## How large can the trap loss peak of an insulated-gate heterostructure become?

**Question.** My model gate stack is 15 nm of Al₂O₃ on 4 nm of AlN, with a two-dimensional electron gas under the AlN. Traps at the Al₂O₃/AlN interface exchange electrons with the electron gas and have a single time constant. Is there a ceiling on the peak of $G_m/\omega$ that they produce? How is the peak related to the low- and high-frequency capacitances, and does its position give the traps' own time constant?

---

**Answer.** There is a ceiling, and it contains no trap parameter. Let $C_d$, $C_b$ and $C_\mathrm{it}$ be the capacitances per area of the insulator, the barrier and the traps, and let $\tau$ be the trap time constant at fixed interface potential. Then

$$\left(\frac{G_m}{\omega}\right)_\mathrm{peak}=\frac{C_L-C_H}{2}<\frac{C_d^2}{2(C_d+C_b)},\qquad \tau_m=\tau\,\frac{C_d+C_b}{C_d+C_b+C_\mathrm{it}} .$$

Here $C_L$ and $C_H$ are the measured capacitances at low and high frequency, and $\tau_m=1/\omega_\mathrm{peak}$ is the measured time constant.

**Conventions.** Signals vary as $e^{+i\omega t}$, and the measured admittance per area is $Y=G_m+i\omega C_m$. The electron gas is a grounded equipotential plane. There is no gate leakage and no series resistance. I write $S=C_d+C_b$.

### Derivation 1: the network at one frequency

Represent the traps by a resistance $\tau/C_\mathrm{it}$ in series with $C_\mathrm{it}$. Trapped electrons come from the channel, so this branch connects the interface to the channel, in parallel with $C_b$. Its admittance divided by $i\omega$ is

$$\kappa=\frac{C_\mathrm{it}}{1+i\omega\tau}.$$

The insulator is in series with $C_b+\kappa$, hence

$$\frac{Y}{i\omega}=\frac{C_d(C_b+\kappa)}{S+\kappa}=C_d-\frac{C_d^2}{S+\kappa}.$$

Insert $\kappa$ in the last fraction:

$$\frac{1}{S+\kappa}=\frac{1+i\omega\tau}{S+C_\mathrm{it}+i\omega\tau S}
=\frac1S\left[1-\frac{C_\mathrm{it}}{S+C_\mathrm{it}+i\omega\tau S}\right].$$

Taking $S+C_\mathrm{it}$ out of the denominator leaves a single relaxation:

$$\frac{Y}{i\omega}=C_H+\frac{\Delta C}{1+i\omega\tau_m},\qquad \tau_m=\frac{\tau S}{S+C_\mathrm{it}},$$

$$C_H=C_d-\frac{C_d^2}{S}=\frac{C_dC_b}{S},\qquad \Delta C=\frac{C_d^2}{S}\,\frac{C_\mathrm{it}}{S+C_\mathrm{it}}.$$

At $\omega\to\infty$ the right-hand side is $C_H$. At $\omega\to0$ it is $C_H+\Delta C$, so $\Delta C=C_L-C_H$. The real part of $Y$ gives

$$\frac{G_m}{\omega}=\Delta C\,\frac{x}{1+x^2},\qquad x=\omega\tau_m .$$

The derivative of $x/(1+x^2)$ is $(1-x^2)/(1+x^2)^2$. It changes from positive to negative at $x=1$, where the function equals $1/2$. The peak is therefore $\Delta C/2$, at $\omega=1/\tau_m$.

For finite $C_\mathrm{it}$ the factor $C_\mathrm{it}/(S+C_\mathrm{it})$ is below 1, and it tends to 1 as $C_\mathrm{it}\to\infty$. The peak thus stays below $C_d^2/(2S)$ and approaches it for dense traps.

### Derivation 2: trap kinetics, a voltage step and the energy lost per cycle

This route uses real functions of time and starts from capture and emission.

**Kinetics.** Let $N$ traps per area have occupancy $f$, capture rate $c$ per empty trap and emission rate $e$ per filled trap:

$$\frac{df}{dt}=c(1-f)-e f .$$

Let $u$ be the small change of interface potential relative to the channel, and $q$ the positive elementary charge. A positive $u$ lowers the trap level by $qu$ relative to the channel Fermi level. Detailed balance then makes $e/c$ proportional to $\exp(-qu/k_BT)$, so to first order $\delta c/c-\delta e/e=qu/k_BT$.

Linearise about the steady occupancy $f_0=c/(c+e)$, for which $c(1-f_0)=ef_0=(c+e)f_0(1-f_0)$:

$$\frac{d\,\delta f}{dt}=(c+e)\left[f_0(1-f_0)\frac{qu}{k_BT}-\delta f\right].$$

The change of trapped charge per area is $\sigma=-qN\,\delta f$. It obeys

$$\tau\frac{d\sigma}{dt}=-\sigma-C_\mathrm{it}u,\qquad \tau=\frac1{c+e},\qquad C_\mathrm{it}=\frac{q^2N}{k_BT}f_0(1-f_0).$$

**Electrostatics.** For a small gate voltage $v$, Gauss's law at the interface reads $C_d(u-v)+C_bu=\sigma$, so $u=(C_dv+\sigma)/S$. Substitution in the kinetic equation gives

$$\tau\frac{d\sigma}{dt}=-\left(1+\frac{C_\mathrm{it}}{S}\right)\sigma-\frac{C_\mathrm{it}C_d}{S}\,v .$$

At constant $v$ the charge relaxes with $\tau_m=\tau S/(S+C_\mathrm{it})$. The traps relax faster than at fixed $u$ because each captured electron lowers the interface potential that attracts the next one.

**Voltage step.** Apply $v=V>0$ at $t=0$. The gate charge per area is $g=C_d(v-u)$.

- Immediately after the step $\sigma=0$ and $u=C_dV/S$, so $g=C_HV$ with $C_H=C_dC_b/S$.
- At long times $\sigma=-C_\mathrm{it}u$ and $u=C_dV/(S+C_\mathrm{it})$, so $g=C_LV$ with $C_L=C_d(C_b+C_\mathrm{it})/(S+C_\mathrm{it})$.

Between these limits $g=V[C_H+(C_L-C_H)(1-e^{-t/\tau_m})]$.

**Ceiling.** The final $u$ is positive, so $g<C_dV$ and hence $C_L<C_d$. This gives

$$C_L-C_H<C_d-\frac{C_dC_b}{S}=\frac{C_d^2}{S}.$$

The bound is approached as $C_\mathrm{it}\to\infty$, when the traps hold the interface at the channel potential and the gate sees the insulator alone.

**Loss.** Superposing steps gives the response to any small $v(t)$:

$$g(t)=C_Hv(t)+(C_L-C_H)\int_0^\infty v(t-s)\,e^{-s/\tau_m}\frac{ds}{\tau_m}.$$

For $v=V\cos\omega t$ and $x=\omega\tau_m$ the integral is $V(\cos\omega t+x\sin\omega t)/(1+x^2)$. The sine part absorbs energy, and the source supplies per cycle and area

$$\oint v\,dg=\pi V^2(C_L-C_H)\frac{x}{1+x^2}.$$

A conductance $G_m$ absorbs $\tfrac12G_mV^2\cdot2\pi/\omega=\pi V^2G_m/\omega$. Equating the two gives $G_m/\omega=(C_L-C_H)\,x/(1+x^2)$. Since $(1-x)^2\ge0$, the last factor is at most $1/2$, with equality at $x=1$. The peak is $(C_L-C_H)/2$, and the bound on $C_L-C_H$ supplies its ceiling.

### Numbers for the stack

The Al₂O₃ is modelled as a non-crystalline film with an assumed relative permittivity of 9. The AlN has its $c$ axis normal to the interface and a static dielectric constant of 9.21 along it (compiled value, Feneberg 2013). With $C=\varepsilon_0\varepsilon_r/\text{thickness}$:

- $C_d$ = 5.31 mF/m²
- $C_b$ = 20.4 mF/m²
- ceiling $P_\mathrm{max}=C_d^2/(2S)$ = 0.549 mF/m²

The table takes 300 K, an assumed occupancy $f_0$ = 0.5 and three assumed trap densities.

| $N$ (cm⁻²) | $C_\mathrm{it}$ (mF/m²) | peak of $G_m/\omega$ (mF/m²) | $\tau_m/\tau$ |
|---|---|---|---|
| 10¹¹ | 1.55 | 0.0312 | 0.943 |
| 10¹² | 15.5 | 0.207 | 0.624 |
| 10¹³ | 155 | 0.471 | 0.142 |

From the first row to the last, the density rises by a factor of 100 and the peak by a factor of 15.1.

How do the height and position of the loss peak change as the traps become denser? The plot shows $G_m/\omega$ against $\omega\tau$ for the three densities of the table, with 15 nm of Al₂O₃, 4 nm of AlN, $T$ = 300 K and $f_0$ = 0.5 held fixed. The peak rises towards the ceiling but stays below it, and it moves from close to $\omega\tau=1$ up to $\omega\tau$ = 7.03, so for dense traps $1/\omega_\mathrm{peak}$ is much shorter than $\tau$.

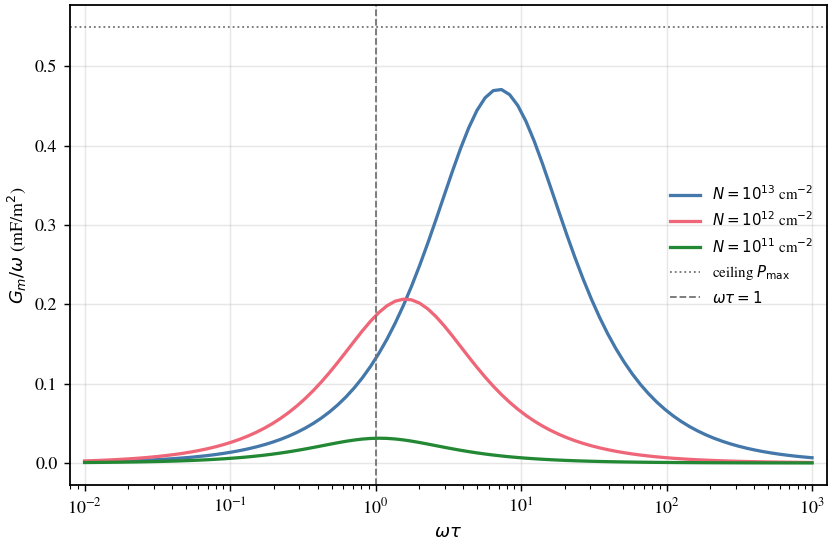

### Reading a peak backwards

Let $P$ be the measured peak and $\theta=P/P_\mathrm{max}$. The formulas above give $\theta=C_\mathrm{it}/(S+C_\mathrm{it})$, and therefore

$$C_\mathrm{it}=S\,\frac{\theta}{1-\theta},\qquad \tau=\frac{\tau_m}{1-\theta},\qquad \frac{dC_\mathrm{it}}{C_\mathrm{it}}=\frac{1}{1-\theta}\,\frac{dP}{P},$$

where the last relation holds $C_d$ and $C_b$ fixed. Saturation and apparent speed-up are governed by the same number $\theta$.

Take a made-up reading of $P$ = 0.4 mF/m² with $1/\omega_\mathrm{peak}$ = 0.1 ms. Then:

- $\theta$ = 0.728 and $C_\mathrm{it}$ = 68.9 mF/m².
- The traps' own time constant is $\tau$ = 0.368 ms.
- A small relative error in $P$ is multiplied by 3.68 in $C_\mathrm{it}$.
- Since $f_0(1-f_0)\le1/4$, the trap density is at least $4k_BTC_\mathrm{it}/q^2$ = 4.45 × 10¹² cm⁻².

### What each route assumes

**Both routes** assume the conventions above, a linear response, constant $C_d$ and $C_b$, and trapped charge confined to the interface plane and exchanged with the channel alone.

**Derivation 1** takes the series resistance–capacitance branch as its premise and a steady sinusoidal signal. It needs no microscopic expression for $C_\mathrm{it}$ or $\tau$, so it holds for any interface process with the admittance $i\omega C_\mathrm{it}/(1+i\omega\tau)$.

**Derivation 2** assumes identical traps with two charge states, detailed balance with the channel at temperature $T$, and interaction between traps through the common potential $u$ alone. The relative changes of $c$ and $e$ must be small enough for first order to suffice. From these premises it derives the relaxation law that the first route postulates.